Photons and plasmons in a relativistic plasma

Premises and conventions

We set ħ = c = k_B = 1 and use Heaviside–Lorentz units, so e² = 4πα. Letters in dot and cross products are vectors, the indexes i and j mark components, and repeated indexes are summed. Momentum integrals over dp run from 0 to ∞.

Electrons and positrons have the vacuum mass m, energy ε = √(p² + m²), speed v = p/ε and two spin states each. At temperature T > 0 and electron chemical potential μ their occupations are

f₋ = 1/(exp[(ε − μ)/T] + 1),   f₊ = 1/(exp[(ε + μ)/T] + 1).

We write F = f₋ + f₊ and F′ = dF/dε, which is negative. For μ ≠ 0 a fixed uniform background cancels the net charge.

The model rests on three premises:

• The unperturbed plasma is homogeneous and isotropic, with no applied field.
• The wave is weak, so the response is linear. Fields vary as exp(ik·r − iωt), with real ω approached from the upper half plane.
• The wave is soft: ω and k are small compared with the mean particle energy. The particles are taken to follow classical paths without collisions, so their distributions obey the Vlasov equation.

Problem 1. The wave equation

Find the photon self-energy Π_ij, defined through the induced current by −iωJ_i = Π_ij E_j, and the conditions for free waves.

Solution. For a species of charge q = ±e the Vlasov equation is

∂f/∂t + v·∇f + q(E + v×B)·∇_p f = 0.

Put f = f₀(ε) + δf. Since ∂f₀/∂p_i = v_i f₀′, the magnetic force drops out at first order, and

δf = −iq (v·E) f₀′/(ω − k·v).

The current J_i is the integral of q v_i δf with the measure 2d³p/(2π)³, summed over both species. Both have q² = e², so

Π_ij = 2e² ∫ d³p/(2π)³ (−F′) v_i v_j ω/(ω − k·v).   (1)

Eliminating B from the laws of Faraday and Ampère–Maxwell gives

(ω² − k²)E_i + k_i (k·E) = Π_ij E_j.

Isotropy allows the decomposition Π_ij = Π_L k_i k_j/k² + Π_T (δ_ij − k_i k_j/k²), which fixes our convention for Π_L and Π_T. The wave with E along k is the plasmon, and the two polarisations with E perpendicular to k are the photons:

ω² = Π_L (plasmon),   ω² = k² + Π_T (photon).   (2)

Problem 2. The angular integrals

Reduce Π_L and Π_T to averages over the magnitude of the momentum.

Solution. Define a positive weight, its integral and the corresponding average:

w(p) = (e²/(3π²)) p² v² (−F′),
ω_p² = ∫ w dp,   ⟨X⟩ = (1/ω_p²) ∫ w X dp.   (3)

Let u be the cosine of the angle between velocity and wave vector, and z = vk/ω. After the azimuthal integration the measure is p² dp du/(2π²). The product v_i v_j contributes v²u² along the wave vector and v²(1 − u²)/2 along each transverse direction. Equation (1) becomes

Π_L = ω_p² ⟨G_L(z)⟩,   Π_T = ω_p² ⟨G_T(z)⟩,   (4)

where, with u running from −1 to 1,

G_L(z) = (3/2) ∫ u² du/(1 − zu),
G_T(z) = (3/4) ∫ (1 − u²) du/(1 − zu).

Introduce A(z) = (1/2) ∫ du/(1 − zu) = artanh(z)/z. The identity u²/(1 − zu) = [1/(1 − zu) − 1 − zu]/z² then gives

G_L = 3(A − 1)/z²,   G_T = 3[1 − (1 − z²)A]/(2z²).   (5)

For |z| < 1 we have A = Σ z²ⁿ/(2n + 1), with n = 0, 1, 2, …, and therefore

G_L = 3 Σ z²ⁿ/(2n + 3) = 1 + 3z²/5 + …,
G_T = 3 Σ z²ⁿ/[(2n + 1)(2n + 3)] = 1 + z²/5 + ….   (6)

For real ω > k the denominator in (1) cannot vanish, because v ≤ 1. Both self-energies are then real, and such waves have no Landau damping.

Problem 3. Plasma frequency and Debye mass

Find the frequency at k = 0 and the static screening length. Evaluate both for massless electrons.

Solution. At k = 0 we have G_L = G_T = 1, so by (2) both branches start at the plasma frequency ω_p. Use vF′ = dF/dp and d(p²v)/dp = (p²/ε)(3 − v²) to integrate (3) by parts:

ω_p² = (e²/π²) ∫ (p²/ε)(1 − v²/3) F dp.   (7)

For an external charge density ρ, Gauss's law and the continuity equation give i(k·E)(1 − Π_L/ω²) = ρ. Let ω go to zero along the imaginary axis at fixed k. Then z grows along the imaginary axis, A tends to zero, and G_L approaches −3/z². Hence

1 − Π_L/ω² → 1 + m_D²/k²,   m_D² = 3ω_p² ⟨1/v²⟩.   (8)

The potential is ρ/(k² + m_D²), which for a point charge is a Yukawa potential of range 1/m_D. The quantity m_D is the Debye mass.

For m = 0 we have v = 1, so ω_p = m_D/√3, and (7) becomes ω_p² = 2e²S/(3π²) with S = ∫ pF dp. At μ = 0 the Fermi integral gives S = π²T²/6. A further integration by parts gives

dS/dμ = ∫ (f₋ − f₊) dp = T ln[1 + exp(μ/T)] − T ln[1 + exp(−μ/T)] = μ.

Thus S = π²T²/6 + μ²/2, and

ω_p² = m_D²/3 = (e²/9)(T² + 3μ²/π²).   (9)

At μ = 0 this is ω_p = eT/3.

Problem 4. Long waves

Find both branches to order k² for k ≪ ω_p.

Solution. Define the typical velocity v* by v*² = ⟨v²⟩. Equations (4) and (6) give

Π_L = ω_p² [1 + 3v*²k²/(5ω²) + …],
Π_T = ω_p² [1 + v*²k²/(5ω²) + …].

Replacing ω² by ω_p² inside the brackets changes these at order k⁴. To order k², equation (2) therefore yields

ω_L² = ω_p² + (3/5)v*²k²,
ω_T² = ω_p² + (1 + v*²/5)k².   (10)

For massless electrons v* = 1, so

ω_L² = ω_p² + 3k²/5,   ω_T² = ω_p² + 6k²/5.

In the nondegenerate, nonrelativistic limit, v = p/m and w is proportional to p⁴ exp[−p²/(2mT)]. The Gaussian integrals give v*² = 5T/m, and (10) becomes the Bohm–Gross relation ω_L² = ω_p² + 3Tk²/m.

Problem 5. The approach to the light line

Find both branches for all ω > k within the model, and follow them towards the light line ω = k.

Solution. Take s = k/ω as a parameter, with 0 ≤ s < 1. Then z = sv, and (2) and (4) give the curves explicitly:

ω_L² = ω_p² ⟨G_L(sv)⟩,
ω_T² = ω_p² ⟨G_T(sv)⟩/(1 − s²),   (11)

with k = sω on each branch. All coefficients in (6) are positive, so ω and k increase with s.

On the photon branch k grows without bound as s → 1. The difference ω_T² − k² = ω_p² ⟨G_T(sv)⟩ rises from ω_p² to the asymptotic mass squared,

m_∞² = ω_p² ⟨G_T(v)⟩.

By (5), p²v G_T(v) = (3/2)(pε − m² artanh v), whose derivative with respect to p is 3p²/ε. Integration by parts gives

m_∞² = (e²/π²) ∫ (p²/ε) F dp.   (12)

Soft photons with k ≫ ω_p thus obey ω_T² ≈ k² + m_∞². For m = 0, comparison of (12) with (7) gives

m_∞² = 3ω_p²/2,

which equals e²T²/6 at μ = 0.

On the plasmon branch the outcome depends on the mass. For m > 0, G_L(v) grows logarithmically with p while w falls exponentially. The average stays finite at s = 1, and the plasmon reaches the light line at the wave number k_c given by

k_c² = ω_p² ⟨G_L(v)⟩.   (13)

For m = 0, equation (11) reads k² = 3ω_p² [A(s) − 1], which diverges as s → 1. In that limit A ≈ (1/2) ln[2/(1 − s)] and 1 − s ≈ (ω_L − k)/k, so

ω_L − k ≈ 2k exp[−2 − 2k²/(3ω_p²)].

For m = 0 the model's plasmon therefore stays above the light line at every soft k.

Problem 6. A neutral pair plasma at T = 5 MeV

Apply the model to electrons and positrons with no background charge. Find the characteristic scales and the dispersion curves, and decide whether a wave with ω > k can decay into an electron–positron pair.

Solution. The difference f₋ − f₊ has the sign of μ at every momentum, so neutrality requires μ = 0. Then

−F′ = 1/[2T cosh²(ε/(2T))].

With α = 1/137.036 we have e = 0.3028. The electron mass is m = 0.5110 MeV, so m/T = 0.102.

The massless formulas give

ω_p = eT/3 = 0.5047 MeV,
m_D = eT/√3 = 0.8742 MeV,
m_∞ = eT/√6 = 0.6181 MeV.

Keeping the vacuum mass and integrating (3), (8), (12) and (13) numerically gives the model values

ω_p = 0.5036 MeV,
m_D = 0.8735 MeV,
m_∞ = 0.6148 MeV,
k_c = 1.52 MeV,
v*² = 0.9972.

The mass lowers ω_p by 0.23 percent. In ordinary units the plasma frequency is 7.65 × 10²⁰ rad/s and the screening length is 226 fm. The long-wave relations (10) become

ω_L² = (0.5036 MeV)² + 0.598 k²,
ω_T² = (0.5036 MeV)² + 1.199 k².

The tables compare the full curves (11) with (10) at the same k. Wave numbers and frequencies are in MeV.

Plasmon
s      k        ω from (11)    ω from (10)
0.3    0.155    0.5179         0.5177
0.6    0.344    0.5725         0.5694
0.9    0.694    0.7708         0.7359

Photon
s      k        ω from (11)    ω from (10)
0.3    0.160    0.5328         0.5331
0.6    0.394    0.6559         0.6628
0.9    1.174    1.3044         1.3808

At s = 0.9 the long-wave formula lies 4.5 percent below the plasmon frequency and 5.9 percent above the photon frequency.

The plot below shows both branches at T = 5 MeV and μ = 0, drawn from (11) for massless electrons, together with the long-wave forms (10) and the tabulated values of (11), which keep the electron mass and lie almost on the massless curves. Both branches start at ω_p and approach the light line, the plasmon much faster; with the electron mass it reaches that line at the marked k_c. The long-wave forms hold at small k, but then the photon form rises too steeply and the plasmon form crosses the light line too early, at k = 0.79 MeV.

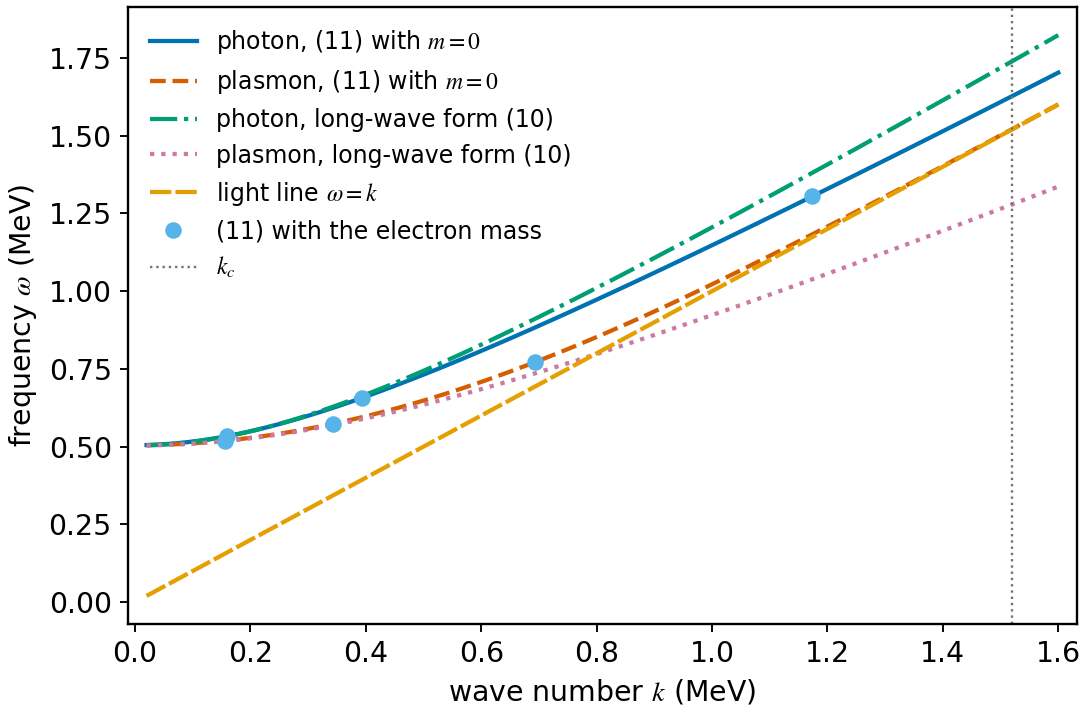

The mean particle energy is ∫ p²εF dp / ∫ p²F dp = 15.8 MeV. Every tabulated frequency and wave number is below k_c, which is 0.096 times this energy, in keeping with the premise of soft waves.

Decay into a pair requires ω² − k² ≥ 4m² by conservation of energy and momentum. For the photon, Problem 5 gave ω_T² − k² ≤ m_∞². For the plasmon, the coefficients 3/(2n + 3) in (6) do not exceed 1, so G_L(sv) ≤ 1/(1 − s²), and (11) gives ω_L² − k² ≤ ω_p². Here ω_p < m_∞ < 2m = 1.022 MeV. In this plasma neither the photon nor the plasmon with k < k_c can decay into a pair.